# Curvature of the base–emitter voltage with temperature

**Problem.** Between 200 K and 400 K a model SiGe transistor and its bias source obey

$$I_C=I_S\,e^{qV_{BE}/k_BT},\qquad I_S=AT^{\eta}e^{-qV_{G0}/k_BT},\qquad I_C=BT^{m}.\tag{1}$$

Here $I_C$ is the collector current, $I_S$ the saturation current, $q>0$ the elementary charge, $k_B$ Boltzmann's constant and $V_{G0}$ the effective gap voltage of the base extrapolated to zero temperature. The parameters $A$, $B$, $V_{G0}$, $\eta$ and $m$ are independent of temperature. Express $V_{BE}(T)$ through its value at a reference temperature $T_0$, and find its curvature $d^2V_{BE}/dT^2$.

## Wrong attempt

*This attempt contains a slip, and its answer is wrong.*

Define $u(T)=q[V_{BE}(T)-V_{G0}]/(k_BT)$, so that (1) becomes $BT^m=AT^\eta e^{u(T)}$. Divide by the same equation at $T_0$:

$$(T/T_0)^m=(T/T_0)^\eta\,e^{u(T)-u(T_0)}.\tag{2}$$

Collect the powers:

$$e^{u(T)-u(T_0)}=(T/T_0)^{-(\eta+m)}\quad\text{(wrong)}.\tag{3}$$

Take logarithms and solve for the voltage, labelled $V_w$:

$$V_w(T)=V_{G0}\left(1-\frac{T}{T_0}\right)+V_{BE}(T_0)\frac{T}{T_0}-(\eta+m)\frac{k_BT}{q}\ln\frac{T}{T_0}\quad\text{(wrong)}.\tag{4}$$

## Symptom

Checks at $T=T_0$ or $m=0$ miss the slip. Substituting (4) into the transistor law exposes it: the current comes out as $I_C(T_0)(T/T_0)^{-m}$. For $m>0$ this falls on heating, whereas the imposed current rises.

## Faulty line

The fault is in (3). Isolating the exponential in (2) requires division by $(T/T_0)^\eta$, which leaves the exponent $m-\eta=-(\eta-m)$. The voltage depends on the ratio $I_C/I_S$, so the exponents subtract.

## Mended derivation

The logarithm of (2) gives

$$\frac{q[V_{BE}(T)-V_{G0}]}{k_BT}-\frac{q[V_{BE}(T_0)-V_{G0}]}{k_BT_0}=-(\eta-m)\ln\frac{T}{T_0}.$$

Multiply by $k_BT/q$ and rearrange:

$$\boxed{V_{BE}(T)=V_{G0}\left(1-\frac{T}{T_0}\right)+V_{BE}(T_0)\frac{T}{T_0}-(\eta-m)\frac{k_BT}{q}\ln\frac{T}{T_0}}\tag{5}$$

Substitution into (1) now returns $I_C\propto T^m$. The first two terms are linear in $T$, and the second derivative of $T\ln(T/T_0)$ is $1/T$, so

$$\frac{d^2V_{BE}}{dT^2}=-(\eta-m)\frac{k_B}{qT}.$$

The curve is concave for $\eta>m$ and straight for $\eta=m$, where the powers in (2) cancel.

## Size of the error

Subtracting (5) from (4) gives

$$V_w-V_{BE}=-2m\frac{k_BT}{q}\ln\frac{T}{T_0},$$

independent of $V_{G0}$ and $\eta$. Applying $V_w$ would drive a current $I_w$ with $I_w/I_C=(T/T_0)^{-2m}$.

Take $T_0$ = 300 K and a current proportional to absolute temperature, $m$ = 1. For the model transistor assume $V_{G0}$ = 1.1 V, $V_{BE}(T_0)$ = 0.8 V and $\eta$ = 4.

| $T$ (K) | Correct $V_{BE}$ (mV) | Wrong $V_w$ (mV) | Error (mV) | $I_w/I_C$ |
|---|---|---|---|---|
| 200 | 920.96 | 934.94 | 13.98 | 2.25 |
| 300 | 800.00 | 800.00 | 0 | 1 |
| 400 | 670.25 | 650.42 | -19.83 | 0.562 |

The wrong voltage is too high below $T_0$ and too low above it. At $T_0$ the model's curvature is −8.62 × 10⁻⁷ V/K², while (4) gives −1.44 × 10⁻⁶ V/K², too large in magnitude by the factor $(\eta+m)/(\eta-m)$ = 1.67.

Both voltages bow below their tangents at $T_0$, the wrong one farther by this same factor throughout the range. The figure shows (5) and (4), each minus its own tangent at $T_0$ = 300 K, for $\eta$ = 4 and $m$ = 1; the subtraction removes $V_{G0}$ and $V_{BE}(T_0)$. At 200 K the correct voltage lies 4.9 mV below its tangent and the wrong one 8.1 mV below its own.

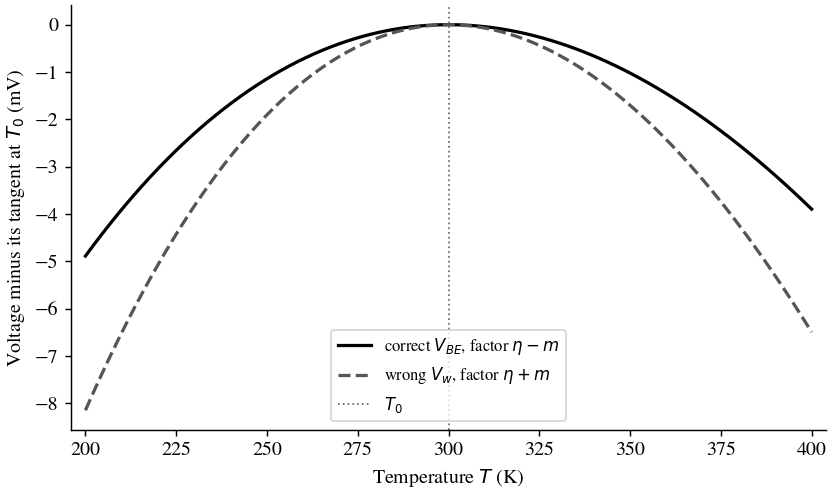

In parameter extraction at a single $m$, (4) reproduces voltages generated by (5) when $\eta_{\mathrm{fit}}+m=\eta-m$. The fit therefore leaves no residual, yet returns $\eta_{\mathrm{fit}}=\eta-2m$ = 2.0 instead of 4.